Self-levelling of oxide thickness differences: the assumption of a constant interface rate coefficient

1. Statement

Two regions of one wafer carry oxides of slightly different thickness and are oxidised together at constant temperature for a time t. Let x₀ be the initial and x the final thickness of a region, and let δx be the thickness difference between the regions, called the step. The surviving fraction of the step is S = δx(t)/δx(0) in the limit of a small step, that is, S = ∂x/∂x₀ at fixed t. The levelled fraction is 1 − S.

Linear-parabolic growth obeys dx/dt = B/(2x + A), where B is the parabolic and B/A the linear rate constant. For this law write X for the final thickness and S₀ for the surviving fraction. Then

S₀ = (2x₀ + A)/(2X + A).   (1)

The step persists in the linear regime, 2X ≪ A, where S₀ is close to 1. It decays as 1/X in the parabolic regime, 2X ≫ A.

Equation (1) assumes that the rate coefficient k of the reaction at the oxide–silicon interface does not depend on the oxide thickness. Let this assumption be replaced by the model

k(x) = k∞[1 + η exp(−x/L)],   (2)

in which η ≥ 0 is the strength of an enhancement under thin oxide, L is its decay length, and k∞ is the thick-oxide value that fixes A. At the same x₀, t, A and B, the surviving fraction becomes

S = S₀[1 − ηK + O(η²)],   (3)

K = A(E₀/w₀ − E/w) + 2AL(E₀ − E)/w²,   (4)

with the abbreviations

w₀ = 2x₀ + A,   w = 2X + A,   E₀ = exp(−x₀/L),   E = exp(−X/L).

The coefficient K is positive for every t > 0, so the first correction strengthens the levelling. With η > 0 the step shrinks in the linear regime too. The 1/x decay in the parabolic regime remains, with a smaller prefactor.

For a model of dual-oxide reoxidation in dry O₂ at 900 °C, with the assumed parameters of Section 6, equation (1) gives a levelled fraction of 2.34 %. The first correction raises it to 18.9 %, and the solution to all orders in η gives 16.5 %.

2. Premises and the general ratio

The derivation rests on four premises.

(a) Each oxide is planar. The oxidant moves normal to the surface, and the regions exchange none.

(b) The oxidant concentration just inside the outer surface has a fixed value c*. Diffusion through the oxide is quasi-steady, with a constant diffusivity D.

(c) The interface consumes oxidant at the flux kcᵢ, where cᵢ is the concentration there. A unit volume of new oxide takes up N oxidant molecules.

(d) The coefficient k is a smooth positive function of the present thickness. This function and the constants D, c* and N are the same in both regions and do not change with time.

By (b) and (c), the flux is J = D(c* − cᵢ)/x = kcᵢ. Eliminating cᵢ gives J = c*/(x/D + 1/k), in which the diffusion resistance x/D and the reaction resistance 1/k add. The growth rate J/N is therefore

dx/dt = B/W(x),   W(x) = 2x + 2D/k(x),   B = 2Dc*/N.   (5)

Separation of the variables gives

∫ W(ξ) dξ = Bt,   with ξ running from x₀ to x.   (6)

Since W is positive, (6) defines x as a smooth function of x₀ and t. By (d), the right side is the same for both regions. Differentiating with respect to x₀ at fixed t gives W(x) ∂x/∂x₀ − W(x₀) = 0, or

S = W(x₀)/W(x).   (7)

By (5), the surviving fraction thus equals the final growth rate divided by the initial growth rate.

3. Where the assumption enters

Equation (7) holds for any k(x) allowed by (d). The assumption enters at the next step, when k is set equal to the constant k∞. With A = 2D/k∞, the function W becomes 2x + A, and (6) becomes

X² + AX − x₀² − Ax₀ = Bt,   or   w² = w₀² + 4Bt.   (8)

Equation (7) then reduces to S₀ = w₀/w, which proves (1).

To see what this step removes, follow S as the oxide grows from a fixed x₀. From (7) and (5),

d(ln S)/dx = −W′(x)/W(x),   W′(x) = 2 − (2D/k²) dk/dx.   (9)

The first term of W′ comes from the lengthening diffusion path. The second comes from the change of the reaction resistance, and a constant k sets it to zero.

In the growth rate (5), a change of 2D/k is to be compared with 2x + A. In the levelling rate (9), the slope of 2D/k is to be compared with 2. A variation of k that alters the growth rate little can therefore dominate the levelling, provided it takes place over a length sufficiently short compared with A.

4. Proof of the correction

With the model (2),

W(x) = 2x + A/[1 + η exp(−x/L)].   (10)

This is the derivative of

G(x) = x² + Ax + AL ln[1 + η exp(−x/L)],

so (6) reads

G(x) − G(x₀) = Bt.   (11)

Equations (7), (10) and (11) determine S to all orders in η. To expand them, subtract (8) from (11) and factor the polynomial terms:

(x − X)(x + X + A) = AL ln{(1 + ηE₀)/[1 + η exp(−x/L)]}.   (12)

The right side is of order η, and so is x − X. To first order, x may then be replaced by X in the second factor on the left and in the exponential on the right. Expanding the logarithm gives

x = X + ηp + O(η²),   p = AL(E₀ − E)/w.   (13)

The numerator of (7) is evaluated at the fixed thickness x₀:

W(x₀) = w₀ − ηAE₀ + O(η²).

The denominator changes both through k and through the shift (13) of the final thickness:

W(x) = w + 2ηp − ηAE + O(η²).

Their quotient is

S = (w₀/w)[1 − η(AE₀/w₀ − AE/w + 2p/w) + O(η²)].

Inserting p from (13) gives (3) and (4).

The two terms of (4) have separate origins. The first, A(E₀/w₀ − E/w), arises because the enhancement raises the initial growth rate by a larger fraction than the final one. The second, 2p/w, arises because the oxide ends thicker, which lengthens the diffusion path. If the time is shortened so that the oxide ends at the thickness X, the shift is absent and the first term is the whole first-order coefficient.

5. Sign and limits

Sign. For t > 0 the thickness X exceeds x₀, so E < E₀ and w > w₀. Both terms of (4) are then positive, and K > 0.

Linear regime. Let A → ∞ at fixed B/A, η, L, x₀ and t. Then S₀ → 1, whereas (4) gives K → E₀ − E, and (7) with (10) gives

S → [1 + η exp(−x/L)]/(1 + ηE₀) = k(x)/k(x₀).   (14)

The persistence of the step in the linear regime is thus a consequence of the constant k. With (2), the levelled fraction in this limit approaches ηE₀/(1 + ηE₀) as the oxide grows to many times L.

Parabolic regime. Let t → ∞. The right side of (12) lies between 0 and AL ln(1 + η), while x + X + A grows without bound, so x − X → 0. Also W(x)/(2x) → 1. Hence

2xS → W(x₀),   S/S₀ → W(x₀)/w₀.   (15)

The decay as 1/x survives, and its prefactor is reduced by the factor W(x₀)/w₀. To first order this factor is 1 − ηAE₀/w₀, in agreement with the limit K → AE₀/w₀ of (4).

Weight in the levelled fraction. Equation (3) can be rearranged as

(1 − S)/(1 − S₀) = 1 + η/η* + O(η²),   η* = (1 − S₀)/(S₀K).   (16)

Here η* is the enhancement at which the first correction equals the whole levelling predicted by (1). For a short oxidation, expansion to first order in X − x₀ gives

1 − S₀ ≈ 2(X − x₀)/w₀,   K ≈ AE₀(w₀ + 4L)(X − x₀)/(Lw₀²).

Therefore, as t → 0,

η* → 2Lw₀/[AE₀(w₀ + 4L)].   (17)

For 4L ≪ w₀ this reduces to 2L/(AE₀). In that case, (1) gives the levelled fraction of a short oxidation with a small relative error when ηE₀ ≪ 2L/A. For L ≪ A this is a stricter condition than ηE₀ ≪ 1, which suffices for the growth rate.

6. Size of the correction in a dual-oxide reoxidation

Two regions with oxides of 2 nm and 4 nm are reoxidised together in dry O₂ at 900 °C for 1000 s. The ratio S is evaluated at their mean initial thickness, x₀ = 3.0 nm; Section 7 treats the finite size of the step.

The temperature and the ambient enter through four parameters, for which round values are assumed: A = 400 nm, B = 2 nm²/s, L = 7 nm and η = 0.5. All results below belong to this model.

With constant k, equation (8) gives X = 7.87 nm. Since 2X/A = 0.0393, the growth lies in the linear regime, and (1) gives S₀ = 0.9766.

The exponentials are E₀ = 0.651 and E = 0.325. The two terms of (4) are 0.3291 and 0.0106, so K = 0.3397, most of it from the first term. The relative correction to S is −ηK = −0.170, and the first-order surviving fraction is

S₁ = S₀(1 − ηK) = 0.8107.

The first-order shift of the final thickness is ηp = 1.10 nm.

Solving (11) numerically gives x = 8.88 nm, a shift of 1.01 nm, and (7) then gives S = 0.8352. The terms beyond first order thus add up to S − S₁ = 0.0245, against a first-order change S₁ − S₀ = −0.1659.

The enhancement raises the initial growth rate by 31.9 %, but it multiplies the levelled fraction by 7.04. Equation (16) accounts for the disparity: here η* = 0.0706, and the assumed η is several times larger. The short-time limit (17) is 0.0503.

The first table varies the assumed η at the same time and initial thickness. Its last column is the first-order change of S divided by the change to all orders.

η | S₁ | S | (S₀ − S₁)/(S₀ − S)
0.02 | 0.9699 | 0.9700 | 1.007
0.1 | 0.9434 | 0.9445 | 1.035
0.5 | 0.8107 | 0.8352 | 1.173
1 | 0.6448 | 0.7304 | 1.348

In each row the first correction overstates the change, and the ratio approaches 1 as η decreases.

The second table varies the time at η = 0.5.

t (s) | x (nm) | S₀ | S₁ | S | (1 − S)/(1 − S₀)
300 | 4.88 | 0.993 | 0.928 | 0.932 | 9.38
1000 | 8.88 | 0.977 | 0.811 | 0.835 | 7.04
3000 | 18.9 | 0.934 | 0.663 | 0.725 | 4.19
30000 | 119 | 0.638 | 0.430 | 0.482 | 1.43
300000 | 601 | 0.254 | 0.172 | 0.192 | 1.08

The factor by which (1) understates the levelled fraction is largest for the shortest oxidation and falls from row to row. The relative correction to the surviving fraction does not die away. In the last row S/S₀ = 0.7575, close to the limit W(x₀)/w₀ = 0.7579 of (15).

The levelled fraction is plotted against the oxidation time for constant k, to first order in η and to all orders, with x₀ = 3.0 nm, A = 400 nm, B = 2 nm²/s, L = 7 nm and η = 0.5. At short times the curves run parallel, and the enhancement raises the levelled fraction by about an order of magnitude, which the first correction already captures. The gap narrows as the oxide grows to many times L, and beyond the line 2X = A, which separates the linear from the parabolic regime, all three curves approach 1.

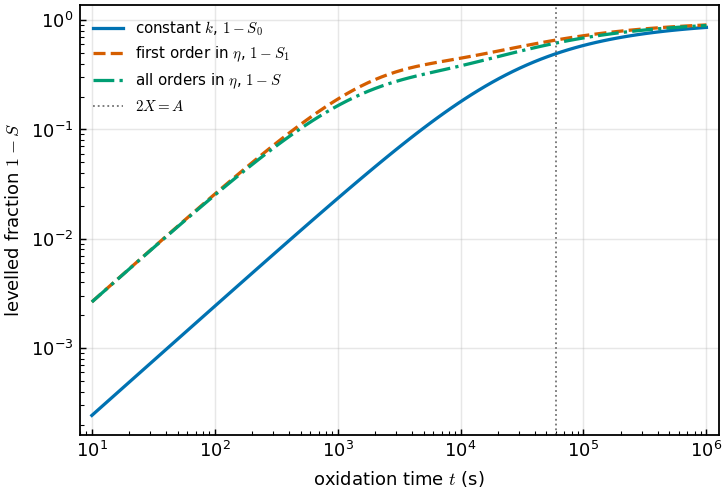

7. The finite step

Since S = ∂x/∂x₀, the final value of a finite step is the integral of S over the initial thickness, taken between the two starting values. The surviving fraction of a finite step is therefore the average of S over that interval. In a Taylor expansion about the midpoint the linear term averages to zero, so S at the mean initial thickness differs from this average at second order in the step.

For the initial step of 2.0 nm, applying (8) to each region gives a final step of 1.953 nm with constant k. Applying (11) to each region gives 1.670 nm with the enhancement. The latter is a surviving fraction of 0.8349, which differs from S at the mean thickness by 3.5 × 10⁻⁴. This difference is less than a hundredth of the change S₀ − S caused by the thickness dependence of k.

8. Range of validity

Equation (7) holds under premises (a) to (d) in the limit of a small step, and (1) requires a constant k in addition. Equations (10) to (12) hold for the model (2) at any η ≥ 0. Equations (3), (13) and (16) are its expansions to first order in η at fixed oxidation time.